# Time–temperature equivalence of a setting anneal

## Model and dimensionless groups

A setting anneal aligns antiferromagnetic grains with an adjacent saturated ferromagnet. Assume independent grains of volume $V$ that cross a barrier $K(T)V$ and do not jump back; $K$ is the anisotropy energy density. The attempt time $\tau_0$ is constant, and the temperature $T$ is held for a time $t>\tau_0$ with instantaneous ramps.

The Néel–Arrhenius law gives $\tau=\tau_0e^{KV/k_BT}$. Integrating $dp/dt=(1-p)/\tau$, an initially unaligned grain is set with probability $p=1-e^{-t/\tau}$. This depends on two dimensionless groups, $KV/k_BT$ and $L=\ln(t/\tau_0)$. Define the maximum set volume $V_s$ by $\tau=t$:

$$V_s=\frac{k_BTL}{K(T)},\qquad p=1-\exp\left[-e^{L(1-V/V_s)}\right].$$

Two anneals therefore set the same $V_s$ when

$$\frac{T_1\ln(t_1/\tau_0)}{K(T_1)}=\frac{T_2\ln(t_2/\tau_0)}{K(T_2)}.$$

For constant $K$, this gives $t_2=\tau_0(t_1/\tau_0)^{T_1/T_2}$.

Now assume $K=K_0(1-T/T_N)$ below the Néel temperature $T_N$. For $t_2<t_1$, define

$$\theta=\frac{T_1}{T_N},\qquad \varepsilon=\frac{\ln(t_1/t_2)}{L_1},\qquad \eta=1-\varepsilon=\frac{L_2}{L_1},$$

each between 0 and 1. The scale $K_0$ cancels, leaving $T_N/T_2-1=\eta(1-\theta)/\theta$, or

$$\frac{T_2}{T_1}=\frac{1}{1-\varepsilon(1-\theta)}=\frac{1}{\eta+\varepsilon\theta}.$$

## Four limits

Write $\Delta T=T_2-T_1$ and expand the denominators as geometric series.

**Small time cut, $\varepsilon\to0$.** With $x=\varepsilon(1-\theta)$,

$$\Delta T=\frac{T_1x}{1-x}=T_1(x+x^2+\dots).$$

The leading term falls short by the fraction $x$. Letting $\tau_0\to0$ approaches this limit logarithmically.

**Deep time cut, $\eta\to0$.** As $t_2\to\tau_0$, the temperature saturates:

$$T_2=T_N\left[1-\eta\frac{1-\theta}{\theta}+\dots\right].$$

**Cold anneal, $\theta\to0$.** The leading term is the constant-$K$ result:

$$T_2=\frac{T_1}{\eta}\left[1-\frac{\varepsilon\theta}{\eta}+\dots\right].$$

**Near the Néel point, $\theta\to1$.** The rise scales with the remaining headroom:

$$\Delta T=\varepsilon(T_N-T_1)\left[1-\eta(1-\theta)+\dots\right].$$

## Crossovers

At fixed time,

$$\frac{d\ln V_s}{d\ln T}=1+\frac{T}{T_N-T}.$$

The first term comes from thermal energy, the second from softening of the anisotropy. Softening dominates above $T_N/2$. Likewise, the deep-cut expansion parameter, equal to $T_N/T_2-1$, drops below one when $T_2$ exceeds $T_N/2$.

A second crossover concerns sharpness. For $L>\ln\ln10$, $p$ falls from $9/10$ to $1/10$ over a volume interval

$$\frac{\delta V}{V_s}=\frac{C}{L},\qquad C=\ln\frac{\ln10}{\ln(10/9)},$$

where $C$ is 3.08. The edge is sharp for $L\gg C$ and becomes as wide as $V_s$ at $t/\tau_0$ = 21.9. At equal $V_s$, the shorter anneal has an edge wider by $1/\eta$.

## From one hour to one minute

Represent an IrMn pinning layer by assumed parameters: $T_N$ = 700 K, $K_0$ = 2.0 × 10⁶ J/m³ and $\tau_0$ = 1 ns. The results belong to this model.

One hour at 500 K gives $L_1$ = 28.9, $\theta$ = 0.714 and $V_s$ = 349 nm³. Cutting to one minute without extra heat loses the fraction $\varepsilon$ = 0.142 of $V_s$. Restoring it requires **$T_2$ = 521 K**, a rise of 21.1 K.

| Expansion | Leading $\Delta T$ (K) | With first correction (K) |
|---|---|---|
| Small cut | 20.2 | 21.0 |
| Cold anneal | 82.5 | 13.8 |
| Near Néel point | 28.3 | 21.4 |

The small-cut expansion comes closest. Since $\theta>1/2$, softening dominates, and taking $K$ constant overestimates the rise by a factor of 3.9. An assumed $\tau_0$ of 1 ps instead lowers the rise to 16.9 K. With the original $\tau_0$, the shortened anneal broadens the edge from 10.7% to 12.4% of $V_s$.

The temperature $T_1$ of the one-hour anneal is varied in the plot, which compares the exact rise needed for a one-minute anneal with the three leading terms at fixed $T_N$ = 700 K and $\tau_0$ = 1 ns. The exact rise peaks near $T_N/2$, where softening takes over, and the cold-anneal and near-Néel terms each approach it at their own end of the range and overestimate it elsewhere. The small-cut term follows it throughout, falling short by a fraction no larger than $\varepsilon$ = 0.142.

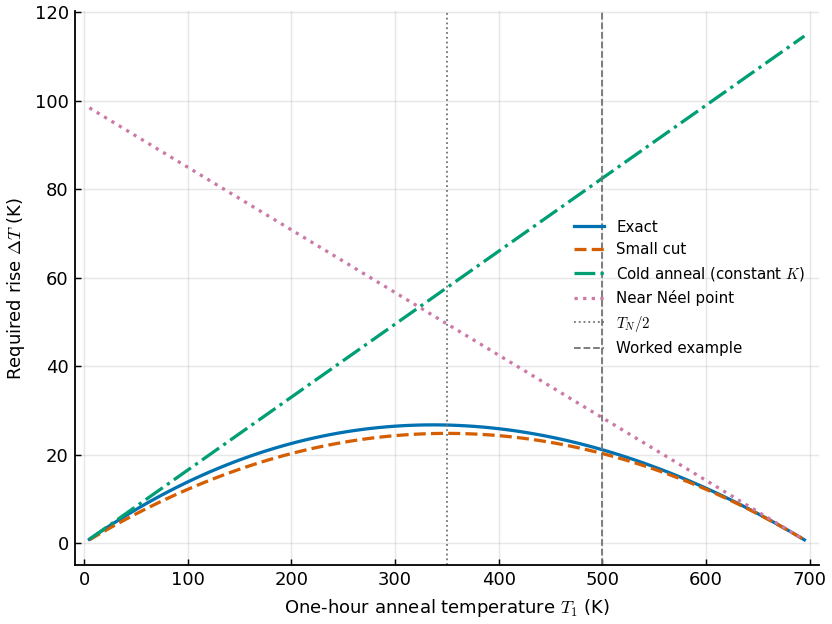

